# Appendix A. Rigidity of the SiO₂–Si₃N₄ pseudobinary network

## A.1 Premises and conventions

The network has the composition $(\mathrm{SiO_2})_{1-f}(\mathrm{SiN_{4/3}})_f$ with $0\le f\le 1$. Both components are written with one silicon atom, so $f$ is the fraction of the silicon assigned to the nitride: $f=0$ is SiO₂ and $f=1$ is Si₃N₄. Four premises define the model.

1. **Topology.** Each silicon atom is bonded to four anions (oxygen or nitrogen), each oxygen atom to two silicon atoms, and each nitrogen atom to three. There are no other bonds and no dangling bonds. The network fills a periodic cell of fixed size and shape, and the atomic displacements have the periodicity of that cell.

2. **Restoring forces.** A restoring force acts on every bond length, every anion–Si–anion angle and every Si–N–Si angle. None acts on the Si–O–Si angles, on dihedral angles or between non-bonded atoms.

3. **Harmonic energy.** In the reference configuration each of the quantities that carry a restoring force has its rest value. The energy is the sum of the squares of their first-order changes, each multiplied by a positive stiffness.

4. **Local geometry.** At each silicon and each nitrogen atom no two bonds are collinear, and the bond directions span three dimensions. Nitrogen is therefore pyramidal. Section A.7 treats planar nitrogen.

A *constraint* is one linear condition on the displacements, namely that a length or an angle with a restoring force stays unchanged to first order. The constraint number $M$ of the cell includes each bond once and, at each atom, as many angles as are linearly independent at that atom. For a cell of $N_{\rm at}$ atoms the number of constraints per atom is

$$n_c=\frac{M}{N_{\rm at}}. \tag{A1}$$

Each atom has three degrees of freedom. The network is called *isostatic* if $n_c=3$ and *overconstrained* if $n_c>3$. These terms refer to the count; their mechanical content is derived in Sections A.5 and A.8.

## A.2 Numbers of atoms and bonds

A cell with $N_{\rm Si}$ silicon atoms contains

$$N_{\rm O}=2(1-f)\,N_{\rm Si},\qquad N_{\rm N}=\tfrac43 f\,N_{\rm Si} \tag{A2}$$

oxygen and nitrogen atoms. The total is

$$N_{\rm at}=\left[1+2(1-f)+\tfrac43 f\right]N_{\rm Si}=\frac{9-2f}{3}\,N_{\rm Si}, \tag{A3}$$

and the atomic fractions are

$$x_{\rm Si}=\frac{3}{9-2f},\qquad x_{\rm O}=\frac{6(1-f)}{9-2f},\qquad x_{\rm N}=\frac{4f}{9-2f}. \tag{A4}$$

By premise 1 every bond has one silicon end and one anion end. Counted from the silicon ends, there are $4N_{\rm Si}$ bonds. Counted from the anion ends, there are

$$2N_{\rm O}+3N_{\rm N}=\left[4(1-f)+4f\right]N_{\rm Si}=4N_{\rm Si}. \tag{A5}$$

The two counts agree at every $f$, so the composition is compatible with the coordination numbers of premise 1. The second term of (A5) also shows that $f$ is the fraction of bonds that are Si–N bonds. Since each bond has two ends, the mean coordination number is

$$\langle r\rangle=\frac{8N_{\rm Si}}{N_{\rm at}}=\frac{24}{9-2f}. \tag{A6}$$

## A.3 Independent angles at one atom

Consider an atom with $r$ bonds, and call the atom together with its neighbours a *star*. Write its bond vectors as $\mathbf b_i=l_i\mathbf u_i$, where the $\mathbf u_i$ are unit vectors. A small displacement changes them by

$$\delta\mathbf b_i=\delta l_i\,\mathbf u_i+l_i\,\delta\mathbf u_i,\qquad \mathbf u_i\cdot\delta\mathbf u_i=0. \tag{A7}$$

The $3r$ components of the $\delta\mathbf b_i$ thus separate into $r$ changes of length and $2r$ transverse changes of direction. The angles $\theta_{ij}$, defined by $\cos\theta_{ij}=\mathbf u_i\cdot\mathbf u_j$, do not depend on the lengths. Within a star, the angular constraints are therefore independent of the stretching constraints. Differentiating the cosine gives

$$-\sin\theta_{ij}\,\delta\theta_{ij}=\mathbf u_i\cdot\delta\mathbf u_j+\mathbf u_j\cdot\delta\mathbf u_i, \tag{A8}$$

and $\sin\theta_{ij}\neq0$ by premise 4. The number of independent angles is the rank of the linear map (A8) from the $2r$ transverse variables to the $r(r-1)/2$ angle changes. We obtain it from the null space of the map.

Suppose that all $\delta\theta_{ij}$ vanish. By premise 4, three of the directions, say $\mathbf u_1,\mathbf u_2,\mathbf u_3$, form a basis. There is then a unique matrix $W$ with $W\mathbf u_i=\delta\mathbf u_i$ for $i=1,2,3$. Equation (A8) for $i\ne j$ and the transversality condition in (A7) for $i=j$ give

$$\mathbf u_i\cdot(W+W^{\mathsf T})\,\mathbf u_j=0,\qquad i,j=1,2,3. \tag{A9}$$

Hence $W$ is antisymmetric, and there is a vector $\boldsymbol\omega$ such that $\delta\mathbf u_i=\boldsymbol\omega\times\mathbf u_i$ for these three bonds. For a fourth bond put $\mathbf w=\delta\mathbf u_4-\boldsymbol\omega\times\mathbf u_4$. Its projections on the basis are

$$\mathbf u_i\cdot\mathbf w=\mathbf u_i\cdot\delta\mathbf u_4+\mathbf u_4\cdot(\boldsymbol\omega\times\mathbf u_i)=-\sin\theta_{i4}\,\delta\theta_{i4}=0, \tag{A10}$$

so $\mathbf w=0$, and the fourth bond follows the same rotation. Conversely, every rotation preserves all angles, and no nonzero rotation leaves two non-collinear directions fixed. The null space is therefore the three-dimensional space of rigid rotations. By the rank–nullity theorem the number of independent angles is

$$m(r)=2r-3. \tag{A11}$$

Silicon has $m(4)=5$ and nitrogen has $m(3)=3$. The argument also shows that a star whose lengths and angles are all preserved moves as a rigid body.

For symmetric stars the rank can be read from explicit eigenvalues. Let all angles have the same cosine $c$. By (A8), the gradient of $\theta_{ij}$ with respect to the transverse displacement of $\mathbf u_i$ is the unit vector $-(\mathbf u_j-c\,\mathbf u_i)/\sqrt{1-c^2}$. Form the matrix $G$ of scalar products between the full gradients of the angles; it has the same rank as the map (A8). Its diagonal elements are 2, because each angle involves two bonds. The element between two angles with no common bond is zero, and that between two angles with a common bond is

$$g=\frac{c-c^2}{1-c^2}=\frac{c}{1+c}. \tag{A12}$$

For a regular tetrahedron, $c=-1/3$ and $g=-1/2$. Each of the six angles shares a bond with four others and has one opposite angle. The vector with six equal components has the eigenvalue $2+4g=0$. The three vectors that change sign when opposite angles are exchanged have the eigenvalue 2. The two remaining vectors, even under that exchange and with zero sum, have the eigenvalue $2-2g=3$. The rank is five, and the one dependence is that the six angle changes sum to zero.

For a symmetric three-coordinated atom every pair of angles shares a bond. The uniform vector has the eigenvalue $2+2g$, and the two vectors with zero sum have $2-g$:

$$\lambda_1=\frac{2(1+2c)}{1+c},\qquad \lambda_2=\lambda_3=\frac{2+c}{1+c}. \tag{A13}$$

All three are positive for a pyramid, for which $-1/2<c<1$, in agreement with (A11). In the planar limit $c=-1/2$ the eigenvalue $\lambda_1$ vanishes.

## A.4 Constraints per atom

The cell has $4N_{\rm Si}$ stretching constraints, five angular constraints at each silicon atom, three at each nitrogen atom and, by premise 2, none at oxygen. With (A2),

$$M=4N_{\rm Si}+5N_{\rm Si}+3N_{\rm N}=(9+4f)\,N_{\rm Si}. \tag{A14}$$

Division by (A3) gives

$$\boxed{\,n_c(f)=\frac{3\,(9+4f)}{9-2f}\,} \tag{A15}$$

with the end values

$$n_c(0)=3,\qquad n_c(1)=\frac{39}{7}. \tag{A16}$$

The excess over the three degrees of freedom per atom, and the slope, are

$$n_c-3=\frac{18f}{9-2f}=\frac92\,x_{\rm N},\qquad \frac{dn_c}{df}=\frac{162}{(9-2f)^2}>0. \tag{A17}$$

Under premises 1–4, pure SiO₂ is therefore isostatic, every composition with $f>0$ is overconstrained, and $n_c$ rises monotonically to its value in Si₃N₄.

The coefficient $9/2$ follows also from a substitution. At a fixed number of silicon atoms, (A5) requires that three oxygen atoms be exchanged for two nitrogen atoms. The number of bonds and the number of silicon angles stay the same. The cell loses one atom, and so three degrees of freedom, and it gains six nitrogen angles. The excess of constraints grows by nine for two nitrogen atoms.

Equation (A15) does not depend on how the anions are distributed, because each tetrahedron $\mathrm{SiO}_{4-j}\mathrm N_j$ contributes four bonds and five angles whatever the value of $j$. It can be written as an average of the end values. The nitride component holds $7/3$ atoms per silicon atom, so its share of all atoms is $y=7f/(9-2f)$, and

$$n_c=3\,(1-y)+\frac{39}{7}\,y. \tag{A18}$$

The count is thus linear in the atomic share $y$, which is a nonlinear function of the silicon share $f$.

## A.5 Zero modes and states of self-stress

Constraints that are independent within each star can be dependent in the network as a whole. To account for this, collect the displacements in a vector $\mathbf x$ with $3N_{\rm at}$ components, and the changes of the $M$ constrained quantities in a vector $\mathbf e$. To first order,

$$\mathbf e=C\mathbf x,\qquad E=\tfrac12\,\mathbf e^{\mathsf T}k\,\mathbf e, \tag{A19}$$

where $C$ is an $M\times3N_{\rm at}$ matrix and $k$ is the stiffness matrix. At each silicon atom the sixth angle change is a linear combination of the five that are retained. Its energy adds a non-negative term to a form that is already positive definite, so $k$ is symmetric and positive definite.

A *zero mode* is a displacement with $E=0$, which is equivalent to $C\mathbf x=0$. If $C$ has rank $\rho$, the number of independent zero modes is

$$Z=3N_{\rm at}-\rho. \tag{A20}$$

Let $\mathbf t$ be a set of bond tensions and angular torques conjugate to $\mathbf e$. Their virtual work is $\mathbf t^{\mathsf T}C\,\delta\mathbf x$, so they exert the forces $-C^{\mathsf T}\mathbf t$ on the atoms. A *state of self-stress* is a nonzero $\mathbf t$ that leaves every atom in equilibrium, $C^{\mathsf T}\mathbf t=0$. A matrix and its transpose have the same rank, so the number of independent states of self-stress is

$$S=M-\rho. \tag{A21}$$

Subtracting (A20) from (A21) eliminates the rank and gives the Maxwell–Calladine relation. With (A3) and (A14) it reads

$$S-Z=M-3N_{\rm at}=6f\,N_{\rm Si}=\tfrac92\,N_{\rm N}. \tag{A22}$$

The right side is an integer, since (A5) makes $N_{\rm N}$ even. The three uniform translations are zero modes of any periodic cell. Hence $Z\ge3$, and

$$S\ge 6f\,N_{\rm Si}+3. \tag{A23}$$

For SiO₂, (A22) gives $S=Z$: zero modes and states of self-stress are equal in number, and the lower bound on $S$ does not grow with the cell. For $f>0$ the bound grows in proportion to the cell, and there are more than $18f/(9-2f)$ states of self-stress per atom at any cell size. Each zero mode beyond the translations raises $S$ by one above the bound.

## A.6 The same excess from rigid tetrahedra

The excess in (A22) can be derived with different variables. A separate silicon star has five atoms and 15 degrees of freedom. Its four lengths and five angles leave six, those of a rigid body. Take $N_{\rm Si}$ such bodies and join them at their corners.

An oxygen atom makes two corners coincide, which imposes three conditions. A nitrogen atom makes three corners coincide, which imposes six, and its angles add three more. The conditions exceed the degrees of freedom by

$$3N_{\rm O}+9N_{\rm N}-6N_{\rm Si}=\left[6(1-f)+12f-6\right]N_{\rm Si}=6f\,N_{\rm Si}, \tag{A24}$$

in agreement with (A22). In SiO₂ each tetrahedron has four corners and bears half of the three conditions at each, which balances its six degrees of freedom.

## A.7 Dependence on the angular premises

Replace premise 4 at nitrogen by a planar geometry, with three angles that are each smaller than $\pi$ and sum to $2\pi$. Resolve each $\delta\mathbf u_i$ into an in-plane rotation $\delta\varphi_i$ and a component $\zeta_i$ along the normal. The $\zeta_i$ drop out of (A8), because the normal is perpendicular to all three bonds. The angle changes are the differences of the three $\delta\varphi_i$, and two of these differences are independent. The angles of a planar nitrogen atom thus supply two constraints.

The departure from planarity is measured by the triple product $\tau=\mathbf u_1\cdot(\mathbf u_2\times\mathbf u_3)$, which is invariant under rotations. With the bonds numbered anticlockwise about the normal, its first-order change is

$$\delta\tau=\zeta_1\sin\theta_{23}+\zeta_2\sin\theta_{31}+\zeta_3\sin\theta_{12}. \tag{A25}$$

The three sines are positive and the $\delta\varphi_i$ do not appear, so $\delta\tau=0$ is a condition independent of the angles. A restoring force on $\tau$ therefore brings the number of constraints back to three. Equation (A15) holds for pyramidal nitrogen, and also for planar nitrogen with such an out-of-plane force.

To cover these cases together, assign $a$ angular constraints to each nitrogen atom and $b$ to each oxygen atom. Here $b=1$ describes a bent Si–O–Si bridge with a restoring force on its single angle. Then $M=9N_{\rm Si}+aN_{\rm N}+bN_{\rm O}$, and (A2) and (A3) give

$$n_c=\frac{27+4af+6b(1-f)}{9-2f},\qquad \frac{M-3N_{\rm at}}{N_{\rm Si}}=\left(2+\frac{4a}{3}\right)f+2b(1-f). \tag{A26}$$

| Angular constraints at the anions | $a$ | $b$ | $n_c(0)$ | $n_c(1)$ | Excess per Si atom |
|---|---|---|---|---|---|
| Premises 1–4 | 3 | 0 | $3$ | $39/7$ | $6f$ |
| Planar nitrogen, no out-of-plane force | 2 | 0 | $3$ | $5$ | $14f/3$ |
| None | 0 | 0 | $3$ | $27/7$ | $2f$ |
| Premises 1–4 with the oxygen angle added | 3 | 1 | $11/3$ | $39/7$ | $2+4f$ |

The isostatic count of SiO₂ requires $b=0$. With $b=0$, nitrogen overconstrains the network for every $a\ge0$. The excess persists at $a=0$ because the exchange of three oxygen atoms for two nitrogen atoms removes degrees of freedom while keeping all bonds and silicon angles.

Equation (A26) gives $n_c$ for each choice of angular constraints at the anions, and the figure shows it against $f$ for the four rows of the table. The three curves with $b=0$ start at the isostatic value $n_c=3$ and rise above it for every $f>0$, more steeply for larger $a$. Adding the oxygen angle lifts SiO₂ to $11/3$, and that curve meets the one for premises 1–4 at Si₃N₄, where no oxygen is left.

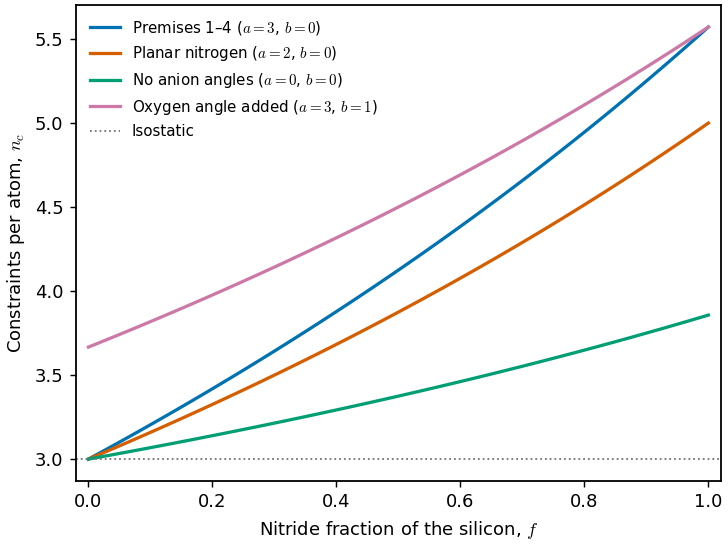

## A.8 Misfit energy that relaxation cannot remove

Return to premises 1–4, and shift the rest values of the $M$ constrained quantities by a small misfit $\mathbf e_0$, keeping $C$ and $k$ fixed. Define $B=k^{1/2}C$ and $\boldsymbol\varepsilon=k^{1/2}\mathbf e_0$. The energy becomes

$$E=\tfrac12\,\lVert B\mathbf x-\boldsymbol\varepsilon\rVert^2. \tag{A27}$$

The vectors $B\mathbf x$ fill a subspace of dimension $\rho$, since $k^{1/2}$ is invertible. Its orthogonal complement has dimension $M-\rho=S$; let $P$ be the orthogonal projector onto that complement. A displacement can cancel the part of $\boldsymbol\varepsilon$ inside the subspace and leaves $P\boldsymbol\varepsilon$ unchanged. The minimum energy is therefore

$$E_{\min}=\tfrac12\,\boldsymbol\varepsilon^{\mathsf T}P\,\boldsymbol\varepsilon. \tag{A28}$$

As a further premise, let the components of $\boldsymbol\varepsilon$ be uncorrelated random variables with zero mean and a common variance $\sigma^2$. The mean energy before relaxation, at $\mathbf x=0$, is $M\sigma^2/2$. After relaxation it is $\sigma^2\,\mathrm{tr}P/2=S\sigma^2/2$. By (A14) and (A23), the fraction retained satisfies

$$\eta=\frac{S}{M}>\frac{6f}{9+4f}=1-\frac{3}{n_c}. \tag{A29}$$

This bound is independent of the stiffnesses, of $\sigma$ and of the cell size. It is zero for SiO₂, positive for any nitrogen content, and equal to $6/13$ for Si₃N₄.

## A.9 Numerical illustration: equal silicon fractions

Let the oxide and the nitride hold equal shares of the silicon, $f$ = 0.5. By (A2) the composition is Si₃O₃N₂. The atomic fractions (A4) are 0.375 for silicon, 0.375 for oxygen and 0.250 for nitrogen, and the mean coordination number (A6) is 3. Equation (A15) gives

$$n_c=\frac{33}{8}=4.125,$$

an excess of 1.125 constraints per atom. This value lies below the arithmetic mean of the end values, 4.286, because the nitride component holds half of the silicon but a share $y$ = 0.4375 of the atoms.

The smallest cell of this composition has three silicon, three oxygen and two nitrogen atoms, with 24 degrees of freedom. Its 12 bonds, 15 independent silicon angles and 6 nitrogen angles make $M$ = 33, so that $S-Z=9$.

To determine $Z$ and $S$ separately, assume a connected model network in which each of the two nitrogen atoms is bonded to one periodic image of each of the three silicon atoms, and one oxygen atom bridges each pair of silicon atoms. Let $\mathbf u_{sn}$ be the direction of the bond from silicon atom $s=1,2,3$ to nitrogen atom $n=1,2$. Assume also that the three vectors $\mathbf u_{s1}\times\mathbf u_{s2}$ are linearly independent.

In a zero mode each silicon star turns rigidly by some $\boldsymbol\omega_s$ and each nitrogen star by some $\boldsymbol\Omega_n$, as shown in Section A.3. A Si–N bond belongs to one star of each kind, so $(\boldsymbol\omega_s-\boldsymbol\Omega_n)\times\mathbf u_{sn}=0$. Thus $\boldsymbol\omega_s=\boldsymbol\Omega_n+\mu_{sn}\mathbf u_{sn}$ with scalars $\mu_{sn}$, and eliminating $\boldsymbol\omega_s$ gives

$$\boldsymbol\Omega_1-\boldsymbol\Omega_2=\mu_{s2}\,\mathbf u_{s2}-\mu_{s1}\,\mathbf u_{s1},\qquad s=1,2,3. \tag{A30}$$

The left side is perpendicular to all three vectors $\mathbf u_{s1}\times\mathbf u_{s2}$ and therefore vanishes. Since $\mathbf u_{s1}$ and $\mathbf u_{s2}$ are not collinear, all $\mu_{sn}$ vanish too. Every star then turns by the same vector $\boldsymbol\omega$, and every bond changes by $\boldsymbol\omega\times\mathbf b$.

Sum these changes along a path of bonds from an atom to its periodic image at a lattice vector $\mathbf L$. The two atoms have the same displacement, so $\boldsymbol\omega\times\mathbf L=0$. Two non-parallel lattice vectors then force $\boldsymbol\omega=0$. No bond vector changes, and the zero mode is a uniform translation.

This model cell is therefore rigid, with $Z=3$, and it attains the bound (A23) with $S$ = 12 states of self-stress. Under the misfit premise of Section A.8 it retains a fraction $\eta$ = 0.364 of the mean misfit energy. By (A29), a cell of any size that satisfies the same premises at $f$ = 0.5 retains a fraction greater than $3/11$ ≈ 0.273.